# Kelvin impulse of a collapsing bubble near an oxide-coated wafer

## The problem

A bubble in a megasonic cleaning bath grows from a point to a radius $R_m$ = 5 µm and collapses again. Its centre lies $h$ = 15 µm from the outer oxide surface of a wafer. The pressure far from the bubble exceeds the pressure inside it by a constant $P$ = 100 kPa. The liquid is a model liquid with an assumed density $\rho$ = 1000 kg/m³.

Find

1. the Kelvin impulse $I$ toward the wafer at the end of the collapse,
2. the mean rate $\mathrm dI/\mathrm dt$ over growth and collapse,
3. the radius at which this rate peaks, and its peak value.

**Premises.** The liquid is incompressible and inviscid, and its flow is irrotational. Gravity and surface tension are left out. The oxide surface is a rigid plane. The bubble is empty, so its inner pressure is zero and $P$ is the far pressure itself. It stays nearly spherical, with its centre at the fixed distance $h>R_m$. The flow and the radial motion are taken to leading order in $R_m/h$: the bubble acts on the wafer as a point source, and its radius changes as in unbounded liquid.

Growth starts when an energy $\tfrac{4\pi}{3}PR_m^3$ is released into the liquid at $R=0$. The impulse is zero at that moment.

## Step 1: What changes the impulse?

Write the velocity as $\mathbf u=\nabla\phi$, with $\phi\to0$ far away. The Kelvin impulse is

$$\mathbf I=-\rho\oint_S\phi\,\mathbf n\,\mathrm dS ,$$

where $S$ is the bubble surface and $\mathbf n$ points into the liquid.

Enclose the bubble and the liquid around it in a fixed closed surface $C$, made of the wafer plane and a large hemisphere. Its normal $\mathbf N$ points out of the liquid. By the gradient theorem, the momentum of the enclosed liquid is

$$\rho\int\nabla\phi\,\mathrm dV=\mathbf I+\rho\oint_C\phi\,\mathbf N\,\mathrm dS .$$

This momentum changes through pressure on the boundaries and through flow across $C$. The empty bubble exerts no pressure, so

$$\frac{\mathrm d\mathbf I}{\mathrm dt}+\rho\oint_C\frac{\partial\phi}{\partial t}\mathbf N\,\mathrm dS=-\oint_C p\,\mathbf N\,\mathrm dS-\rho\oint_C\mathbf u\,(\mathbf u\cdot\mathbf N)\,\mathrm dS .$$

Now insert Bernoulli's equation for unsteady potential flow,

$$p=P-\rho\,\frac{\partial\phi}{\partial t}-\tfrac12\rho u^2 .$$

The terms with $\partial\phi/\partial t$ cancel. The constant $P$ drops out because $\oint_C\mathbf N\,\mathrm dS=0$. What remains is

$$\frac{\mathrm d\mathbf I}{\mathrm dt}=\rho\oint_C\left[\tfrac12u^2\mathbf N-\mathbf u\,(\mathbf u\cdot\mathbf N)\right]\mathrm dS .$$

> **Stop and predict.** Which part of $C$ contributes, and which way does the impulse grow?

On the hemisphere $u$ falls as the inverse square of its radius, so $u^2$ times the area tends to zero as the hemisphere expands. On the wafer $\mathbf u\cdot\mathbf N=0$, because no liquid crosses a rigid plane. The wafer term is left, and $\mathbf N$ there points into the wafer. The component of the impulse toward the wafer therefore obeys

$$\frac{\mathrm dI}{\mathrm dt}=\frac{\rho}{2}\int_{\text{wafer}}u^2\,\mathrm dS\;\ge 0 .$$

## Step 2: The flow along the wafer

The bubble's volume changes at the rate

$$m=4\pi R^2\dot R ,$$

which is the strength of the point source. Put the wafer surface at $z=0$ and the source at $z=h$. An equal image source at $z=-h$ cancels the normal velocity on the plane:

$$\phi=-\frac{m}{4\pi}\left[\frac1{\sqrt{r^2+(z-h)^2}}+\frac1{\sqrt{r^2+(z+h)^2}}\right].$$

Here $r$ is the distance from the axis through the bubble centre. Differentiation at $z=0$ gives the velocity along the surface,

$$u_r=\frac{m\,r}{2\pi\,(r^2+h^2)^{3/2}} .$$

Insert it into the result of Step 1:

$$\frac{\mathrm dI}{\mathrm dt}=\frac{\rho}{2}\int_0^\infty u_r^2\,2\pi r\,\mathrm dr=\frac{\rho m^2}{4\pi}\int_0^\infty\frac{r^3\,\mathrm dr}{(r^2+h^2)^3} .$$

The last integral equals $1/(4h^2)$, so

$$\frac{\mathrm dI}{\mathrm dt}=\frac{\rho m^2}{16\pi h^2}=\frac{\pi\rho R^4\dot R^2}{h^2}.$$

> **Stop and predict.** The bubble is a source while it grows and a sink while it collapses. Does the collapse undo the impulse gained during growth?

It does not. The image changes sign together with the bubble, and the rate contains $m^2$. Both halves of the cycle add impulse toward the wafer.

## Step 3: The speed of the bubble wall

To find $\dot R$, use energy. In unbounded liquid the radial velocity at distance $s$ from the bubble centre is $R^2\dot R/s^2$. The kinetic energy is

$$K=\frac{\rho}{2}\int_R^\infty\left(\frac{R^2\dot R}{s^2}\right)^2 4\pi s^2\,\mathrm ds=2\pi\rho R^3\dot R^2 .$$

At $R_m$ the wall is at rest and $K=0$. As the bubble shrinks to $R$, the far pressure does the work $\tfrac{4\pi}{3}P(R_m^3-R^3)$. Equating this to $K$ gives

$$\dot R^2=\frac{2P}{3\rho}\left(\frac{R_m^3}{R^3}-1\right).$$

Growth obeys the same relation, since the liquid then gives up its kinetic energy against the same constant pressure. The energy released at the start is 5.24 × 10⁻¹¹ J.

> **Stop and predict.** The wall speed grows without bound as $R\to0$. Does the rate $\mathrm dI/\mathrm dt$ also grow without bound?

Insert $\dot R^2$ into the result of Step 2:

$$\frac{\mathrm dI}{\mathrm dt}=\frac{2\pi P}{3h^2}\,R\,(R_m^3-R^3).$$

The rate vanishes at $R=0$ as well as at $R=R_m$. The factor $R^4$ outweighs the growth of $\dot R^2$, which goes as $R^{-3}$. The peak lies between the two ends, and Step 6 locates it.

## Step 4: Sum over growth and collapse

Growth and collapse pass through the same radii at the same speeds, so they contribute equally. With $\mathrm dt=\mathrm dR/|\dot R|$,

$$I=2\int_0^{R_m}\frac{\pi\rho R^4|\dot R|}{h^2}\,\mathrm dR .$$

Set $x=R/R_m$ and insert the wall speed:

$$I=2\pi\sqrt{\frac23}\;\frac{R_m^5\sqrt{\rho P}}{h^2}\int_0^1x^{5/2}\sqrt{1-x^3}\,\mathrm dx .$$

The substitution $y=x^3$ turns the integral into a beta function:

$$\int_0^1x^{5/2}\sqrt{1-x^3}\,\mathrm dx=\frac13\int_0^1y^{1/6}(1-y)^{1/2}\,\mathrm dy=\frac13\,B\!\left(\tfrac76,\tfrac32\right).$$

Hence

$$\boxed{I=C\,\frac{R_m^5\sqrt{\rho P}}{h^2},\qquad C=\frac{2\pi}{3}\sqrt{\frac23}\;B\!\left(\tfrac76,\tfrac32\right)}$$

with $C$ = 0.934.

> **Stop and predict.** What is the impulse at the moment of maximum radius, when the wall stands still?

It is $I/2$. The rate is zero at that moment, but the impulse gathered during growth remains.

## Step 5: Put in the numbers

Convert each factor to SI units first:

- $R_m^5$ = 3.13 × 10⁻²⁷ m⁵
- $h^2$ = 2.25 × 10⁻¹⁰ m²
- $\sqrt{\rho P}$ = 10000 kg/(m² s)

The units combine as

$$\frac{\mathrm{m^5}}{\mathrm{m^2}}\cdot\frac{\mathrm{kg}}{\mathrm{m^2\,s}}=\frac{\mathrm{kg\,m}}{\mathrm s}=\mathrm{N\,s},$$

which is the unit of an impulse. The result for the model liquid is

**$I$ = 1.30 × 10⁻¹³ N s, directed toward the wafer.**

Half of it, 6.49 × 10⁻¹⁴ N s, is already present at maximum radius.

## Step 6: Mean and peak rate

The mean rate needs the duration of the cycle. The collapse takes

$$T_c=\int_0^{R_m}\frac{\mathrm dR}{|\dot R|}=R_m\sqrt{\frac{3\rho}{2P}}\int_0^1\frac{x^{3/2}\,\mathrm dx}{\sqrt{1-x^3}}=\frac{R_m}{3}\sqrt{\frac{3\rho}{2P}}\;B\!\left(\tfrac56,\tfrac12\right).$$

The same substitution $y=x^3$ was used. The unit of $\sqrt{\rho/P}$ is s/m, so $T_c$ comes out in seconds: $T_c$ = 0.457 µs. Growth takes equally long, and the mean rate is

$$\overline{\frac{\mathrm dI}{\mathrm dt}}=\frac{I}{2T_c},$$

which gives **142 nN**.

> **Stop and predict.** Is the rate largest above or below half the maximum radius?

Differentiate $R(R_m^3-R^3)$ and set the result to zero: $R_m^3-4R^3=0$. The peak lies at

$$R_*=4^{-1/3}R_m ,$$

or **3.15 µm**, which is above half the maximum radius. There $R_m^3-R_*^3=\tfrac34R_m^3$, and the peak rate is

$$\left(\frac{\mathrm dI}{\mathrm dt}\right)_{\max}=\frac{\pi P R_m^4}{2\cdot4^{1/3}\,h^2},$$

or **275 nN**. The cycle passes through this peak twice, once in growth and once in collapse.

The rate $\mathrm dI/\mathrm dt$ is plotted against the relative radius $R/R_m$ for $R_m$ = 5 µm, $h$ = 15 µm and $P$ = 100 kPa. It vanishes at both ends and peaks at $R_*/R_m$ = 0.630, with a steeper fall toward $R_m$ than toward $R=0$.

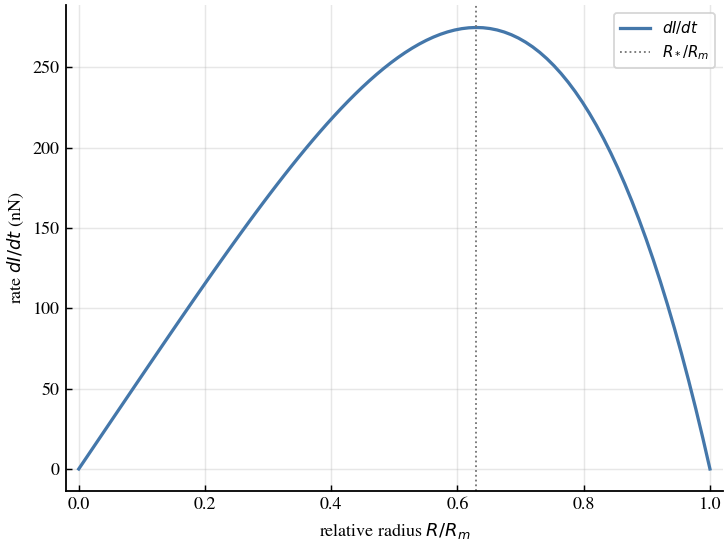

## Check your grasp

**A.** Keep the bubble and the liquid as they are. At what distance is the impulse half as large?

Since $I\propto h^{-2}$, the distance must grow by the factor $\sqrt2$, to 21.2 µm.

**B.** Double both $R_m$ and $h$ at fixed $\rho$ and $P$. By what factor does the impulse change?

The factor is $2^5/2^2=8$. At a fixed ratio $R_m/h$ the impulse scales as $R_m^3$.

**C.** Double $P$ at fixed $R_m$, $h$ and $\rho$. What happens to the impulse and to the mean rate?

The impulse grows by $\sqrt2$. The cycle shortens by the same factor, so the mean rate doubles.